\section{Critical dose for diffusion-induced misfit dislocations}

Solute atoms that change the lattice spacing leave a diffused layer under stress, because the undoped crystal below prevents the layer from changing its lateral size. An edge dislocation below the layer relieves part of this stress, at the cost of its own line energy. Equating the two energies gives a threshold for the solute dose between the surface and the line.

\subsection{Premises and conventions}

The crystal fills $z>0$, its free surface is $z=0$, and $z$ is depth. The premises are as follows.

\begin{enumerate}
\item The crystal is linear elastic and isotropic, with shear modulus $\mu$ and Poisson ratio $\nu$ independent of composition. Tensile stress is positive.
\item Solute species $i$, of concentration $C_i(z)$, produces the stress-free linear strain $\beta_iC_i$. The strains add:
\begin{equation}
\varepsilon_0(z)=\sum_i\beta_iC_i(z).
\label{eq:eigen}
\end{equation}
Here $\beta_i$ has the dimension of volume and is negative for a contracting solute. A dissolved atom and a clustered atom of the same element count as different species.
\item The undoped crystal is thick enough to hold the total lateral strain of the layer at zero, without bending.
\item One straight, infinitely long edge dislocation lies along $y$ at $x=0$, $z=h$. Its Burgers vector has length $b$ and points along $x$, parallel to the surface. Its core radius $r_0$ is of the order of $b$, and $h\gg r_0$.
\item The solute profile is fixed while the line is introduced. Point defects are in equilibrium, so that adding or removing atoms at the line costs no chemical free energy.
\end{enumerate}

All line energies are per unit length along $y$.

\subsection{Stress in the diffused layer}

Since the total lateral strain vanishes, the elastic lateral strain is $e=-\varepsilon_0$ in both the $x$ and $y$ directions. The surface is free and the fields depend on $z$ alone, so equilibrium gives $\sigma_{zz}=0$ at every depth. Hooke's law for equal lateral stresses reads $e=(1-\nu)\sigma/E$, with $E=2\mu(1+\nu)$. Hence
\begin{equation}
\sigma^{\rm m}_{xx}(z)=\sigma^{\rm m}_{yy}(z)
=-\frac{2\mu(1+\nu)}{1-\nu}\,\varepsilon_0(z).
\label{eq:misfit}
\end{equation}
A contracting solute gives tension, and an expanding solute gives compression.

\subsection{Dislocation field below a free surface}

In plane strain the stresses follow from an Airy function $\varphi$:
\begin{equation}
\sigma_{xx}=\partial_z^2\varphi,\qquad
\sigma_{zz}=\partial_x^2\varphi,\qquad
\sigma_{xz}=-\partial_x\partial_z\varphi .
\end{equation}
These stresses satisfy equilibrium identically, and compatibility requires $\nabla^4\varphi=0$.

First consider a line made by removing a slab of width $b$ between the surface and the line, and closing the gap. In an infinite crystal its Airy function is
\begin{equation}
\varphi_1=-D\,\zeta\ln r_1,\qquad \zeta=z-h,\qquad r_1^2=x^2+\zeta^2 .
\end{equation}
Differentiation gives
\begin{equation}
\sigma_{xx}=-D\frac{\zeta(3x^2+\zeta^2)}{r_1^4},\qquad
\sigma_{zz}=D\frac{\zeta(x^2-\zeta^2)}{r_1^4}.
\end{equation}
The constant $D$ follows from the width of the gap. Along a line of constant $\zeta$ the integral of $\sigma_{zz}$ over $x$ vanishes, while that of $\sigma_{xx}$ is $-2\pi D\,{\rm sgn}\,\zeta$. The plane-strain relation $\varepsilon_{xx}=[(1-\nu)\sigma_{xx}-\nu\sigma_{zz}]/(2\mu)$ then gives
\begin{equation}
\int_{-\infty}^{\infty}\varepsilon_{xx}\,dx
=-\frac{\pi(1-\nu)D}{\mu}\,{\rm sgn}\,\zeta .
\end{equation}
Lines above the dislocation are therefore longer elastically than lines below it by $2\pi(1-\nu)D/\mu$. This difference must equal the width of the removed slab, so
\begin{equation}
D=\frac{\mu b}{2\pi(1-\nu)} .
\label{eq:D}
\end{equation}

The free surface requires $\sigma_{zz}=\sigma_{xz}=0$ at $z=0$. It is sufficient that $\varphi$ and $\partial_z\varphi$ vanish there. Add an opposite line at $z=-h$, with
\begin{equation}
\varphi_2=D(z+h)\ln r_2,\qquad r_2^2=x^2+(z+h)^2 .
\end{equation}
At the surface $r_1=r_2$. The $z$ derivatives of $\varphi_1$ and $\varphi_2$ cancel there, but their sum is $2Dh\ln r_2$. This remainder is cancelled by
\begin{equation}
\varphi_3=-2Dh\left(\ln r_2-z\,\partial_z\ln r_2\right).
\end{equation}
The function $\varphi_3$ is biharmonic, because $\ln r_2$ is harmonic in the crystal and $z$ times a harmonic function is biharmonic. Its $z$ derivative is $2Dhz\,\partial_z^2\ln r_2$, which vanishes at $z=0$. The sum of the three functions is
\begin{equation}
\varphi=D\left[(z-h)\ln\frac{r_2}{r_1}+\frac{2hz(z+h)}{r_2^2}\right].
\label{eq:airy}
\end{equation}
The functions $\varphi_2$ and $\varphi_3$ have no singularity in $z\ge0$, so they leave the Burgers vector unchanged.

At distances $r=\sqrt{x^2+z^2}\gg h$, the leading term is $\varphi\simeq4Dhz^2/r^2$. Two derivatives give stresses that fall as $r^{-2}$. The displacement falls as $r^{-1}$ once a rigid motion is removed. Distant boundaries therefore contribute no work in the limit $r\to\infty$.

\subsection{Self-energy}

The elastic energy is half the work of the surface tractions. The free surface and the distant boundary contribute nothing. The cut $x=0$, $0<z<h-r_0$ contributes through its normal stress and the relative displacement $b$. Its shear stress vanishes because $\varphi$ is even in $x$. On the cut, \eqref{eq:airy} gives
\begin{equation}
\frac{\sigma_{xx}(0,z)}{D}=\frac{1}{h-z}+\frac{1}{h+z}
+\frac{2h}{(h+z)^2}-\frac{4h^2}{(h+z)^3}.
\label{eq:cut}
\end{equation}
Integration term by term yields
\begin{equation}
\frac1D\int_0^{h-r_0}\!\sigma_{xx}(0,z)\,dz
=\ln\frac{2h-r_0}{r_0}-\frac{2h}{2h-r_0}+\frac{2h^2}{(2h-r_0)^2}.
\end{equation}
For $r_0/h\to0$ the right-hand side tends to $\ln(2h/r_0)-\tfrac12$.

The surface of the core tube also contributes. The singular field near the line does not depend on $h$, so its work on the tube is a constant. The remaining field adds a uniform displacement, which does no work because the net force on the tube is zero. Its gradients, and its tractions on the tube, add terms of order $Db\,r_0/h$, which vanish in the same limit. Let $w$ denote the constant tube work, the energy inside the core and the energy of any surface step. Then
\begin{equation}
E_{\rm self}=\frac{bD}{2}\left(\ln\frac{2h}{r_0}-\frac12\right)+w
=\frac{\mu b^2}{4\pi(1-\nu)}\ln\frac{Ah}{b},
\label{eq:self}
\end{equation}
where the core factor $A$ is defined by
\begin{equation}
\ln A=\ln\frac{2b}{r_0}-\frac12+\frac{4\pi(1-\nu)w}{\mu b^2}.
\end{equation}
Inserting a slab instead of removing one reverses the elastic field. The elastic energy is quadratic in the field and keeps its value; the same $A$ is used for both cases.

\subsection{Work done by the misfit stress}

The energy of the combined fields contains a cross term. Let $s=+1$ for a removed slab and $s=-1$ for an inserted slab. Let $\mathbf u$ be the dislocation displacement and $\varepsilon^{\rm d}$ its elastic strain. Because $\sigma^{\rm m}$ is in equilibrium, the divergence theorem turns the cross term into an integral over the cut:
\begin{equation}
E_{\rm int}=\int\sigma^{\rm m}_{ij}\varepsilon^{\rm d}_{ij}\,dx\,dz
=s\,b\int_0^h\sigma^{\rm m}_{xx}(z)\,dz .
\end{equation}
The free surface carries no traction, and the distant side faces contribute nothing because $\mathbf u$ tends to zero there. The core tube adds a term that vanishes with $r_0/h$, for a misfit stress that is smooth on the scale $r_0$. The component $\sigma^{\rm m}_{yy}$ does no work because $u_y=0$.

Define the integrated misfit above the line,
\begin{equation}
S(h)=\int_0^h\varepsilon_0(z)\,dz .
\end{equation}
With \eqref{eq:misfit}, the interaction energy is $-2\mu(1+\nu)sbS(h)/(1-\nu)$. The sign $s={\rm sgn}\,S(h)$ makes it negative: a slab is inserted into a contracted layer and removed from an expanded one. The total energy relative to the layer without a dislocation is
\begin{equation}
\Delta E(h)=\frac{\mu b^2}{4\pi(1-\nu)}\ln\frac{Ah}{b}
-\frac{2\mu(1+\nu)b}{1-\nu}\,|S(h)| .
\label{eq:energy}
\end{equation}

\subsection{The critical dose}

The dislocation is energetically favoured when $\Delta E(h)<0$. The factor $\mu b/(1-\nu)$ cancels, leaving
\begin{equation}
|S(h)|>\frac{b}{8\pi(1+\nu)}\ln\frac{Ah}{b}.
\label{eq:general}
\end{equation}

For boron and germanium whose concentrations keep a fixed ratio $g=C_{\rm Ge}/C_{\rm B}$ at every depth, \eqref{eq:eigen} becomes $\varepsilon_0=\beta C_{\rm B}$, with
\begin{equation}
\beta=\beta_{\rm B}+g\beta_{\rm Ge}.
\label{eq:net}
\end{equation}
This is the net misfit coefficient per boron atom. With the boron dose above the line, $Q(h)=\int_0^hC_{\rm B}\,dz$, one has $|S|=|\beta|Q$. For $\beta\ne0$ the condition is
\begin{equation}
\boxed{\;Q(h)>Q_c(h)=\frac{b}{8\pi(1+\nu)|\beta|}\ln\frac{Ah}{b}\;}
\label{eq:main}
\end{equation}
The threshold applies to an integral of the concentration down to $h$. The surface concentration enters through that integral.

\subsection{Total dose of a Gaussian layer}

Let the boron profile after drive-in be the Gaussian
\begin{equation}
C_{\rm B}(z)=\frac{2Q_T}{\sqrt\pi\,L}\,e^{-z^2/L^2},\qquad
Q(h)=Q_T\,{\rm erf}\,u,\qquad u=\frac hL ,
\end{equation}
where $Q_T$ is the total boron dose and $L$ the diffusion length in this convention. Set $Q_0=b/[8\pi(1+\nu)|\beta|]$ and $\Lambda=AL/b$. A line at $h=uL$ is favoured when
\begin{equation}
Q_T>Q_0\,G(u),\qquad G(u)=\frac{\ln(\Lambda u)}{{\rm erf}\,u}.
\end{equation}
The easiest depth minimizes $G$. Differentiation gives
\begin{equation}
G'(u)=\frac{{\rm erf}'u}{({\rm erf}\,u)^2}\left[R(u)-\ln(\Lambda u)\right],
\end{equation}
where
\begin{equation}
R(u)=\frac{{\rm erf}\,u}{u\,{\rm erf}'u}
=\frac{\sqrt\pi\,e^{u^2}{\rm erf}\,u}{2u}
=\int_0^1e^{u^2(1-t^2)}\,dt .
\end{equation}
The integral shows that $R>1$ for $u>0$. It also shows that $R$ is a strictly convex function of $\ln u$, since the integrand is. The bracket in $G'$ differs from $R$ by a linear function of $\ln u$, so it is convex too. It tends to $+\infty$ at both ends and has two zeros, $u_1<u_*$, if it is negative anywhere. At $u_1$ the function $G$ has a maximum, and at $u_*$ it has a minimum. The rise of $G$ below $u_1$ belongs to the core region when $u_1L$ is not large compared with $r_0$; the search is then confined to $u>u_1$.

The minimum satisfies $\ln(\Lambda u_*)=R(u_*)$, and the critical total dose is
\begin{equation}
Q_{T,c}=Q_0\frac{\ln(\Lambda u_*)}{{\rm erf}\,u_*}
=Q_0\frac{\sqrt\pi\,e^{u_*^2}}{2u_*}.
\label{eq:total}
\end{equation}
The position $u_*$ depends on $\Lambda$ alone. At fixed $\Lambda$ and $\nu$, the critical total dose is therefore proportional to $b/|\beta|$.

The dependence on diffusion length follows by differentiating $\ln G$ at its minimum. The change of $u_*$ contributes nothing because $G'(u_*)=0$, so
\begin{equation}
\frac{d\ln Q_{T,c}}{d\ln L}=\frac1{\ln(\Lambda u_*)}=\frac{1}{R(u_*)}.
\label{eq:slope}
\end{equation}
The critical surface concentration is $C_{s,c}=2Q_{T,c}/(\sqrt\pi L)$, and its logarithmic slope is $-1+1/R(u_*)$. Since $R(u_*)>1$, a longer diffusion length raises the critical dose but lowers the critical surface concentration. A surface concentration without a diffusion length therefore does not determine whether the layer is above the threshold.

\subsection{Illustration: boron with germanium in silicon}

Consider a model silicon layer with a boron dose of 5 × 10¹⁵ cm$^{-2}$, a diffusion length $L$ of 1000 nm and 4 germanium atoms per boron atom at every depth. All solute atoms are taken as dissolved.

The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Their Voigt averages are
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.
\end{equation}
They give $\mu$ = 68.0 GPa and $\nu$ = 0.218.

The remaining parameters are assumed: a Burgers length $b$ of 0.4 nm, a core factor $A$ of 4, a negative boron coefficient of magnitude 5 × 10⁻²⁴ cm$^3$, and a positive germanium coefficient of 8 × 10⁻²⁵ cm$^3$. By \eqref{eq:net}, the net coefficient is negative, with magnitude $|\beta|$ = 1.80 × 10⁻²⁴ cm$^3$. The favourable line has an inserted slab.

The scale dose $Q_0$ is 7.26 × 10¹⁴ cm$^{-2}$. The outer root is $u_*$ = 1.72, at a depth of 1720 nm. The inner root lies at 0.272 nm, less than one Burgers length below the surface, and is excluded by $h\gg r_0$. Equation \eqref{eq:total} gives
\begin{center}
\begin{tabular}{lc}
Layer & $Q_{T,c}$ (cm$^{-2}$)\\
\hline
boron with germanium & 7.19 × 10¹⁵\\
boron alone & 2.59 × 10¹⁵
\end{tabular}
\end{center}
The chosen dose lies between the two thresholds. At the depth $u_*L$, \eqref{eq:energy} gives $\Delta E$ = 20.5 eV/nm with germanium and −62.8 eV/nm without it. Thus the model layer favours a misfit dislocation when boron is alone. With germanium, no depth beyond the inner root is favoured. For the codoped layer, the critical surface concentration of boron is 8.11 × 10¹⁹ cm$^{-3}$ at this diffusion length, and the logarithmic slope \eqref{eq:slope} of the critical dose is 0.103.

Both curves have their minimum at the same depth, $u_*L$. They show the total boron dose $Q_0G(h/L)$ above which a line at depth $h$ is favoured, with $L$ = 1000 nm, $b$ = 0.4 nm and $A$ = 4 held fixed. The curve for boron alone falls below the dose of the model layer as $h$ increases, while the curve with 4 germanium atoms per boron atom stays above it throughout the plotted range.

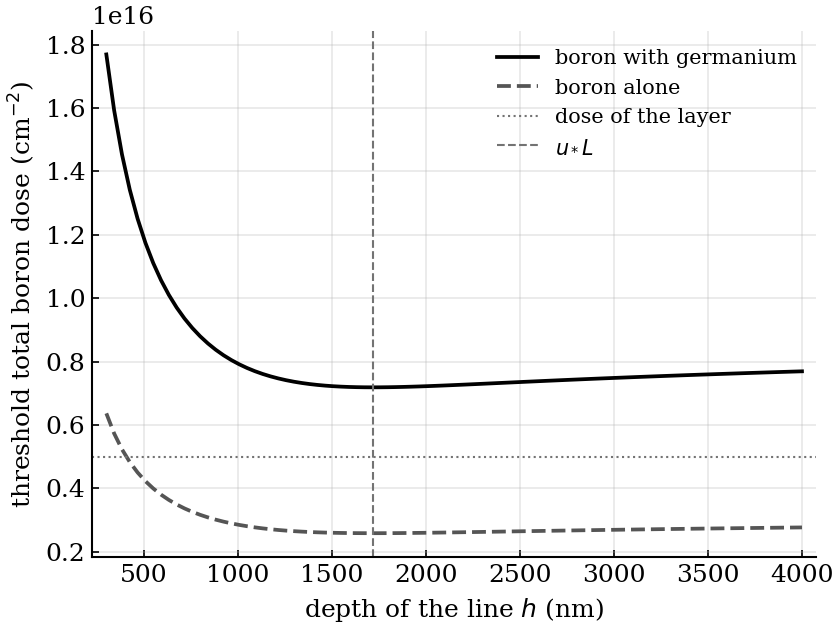

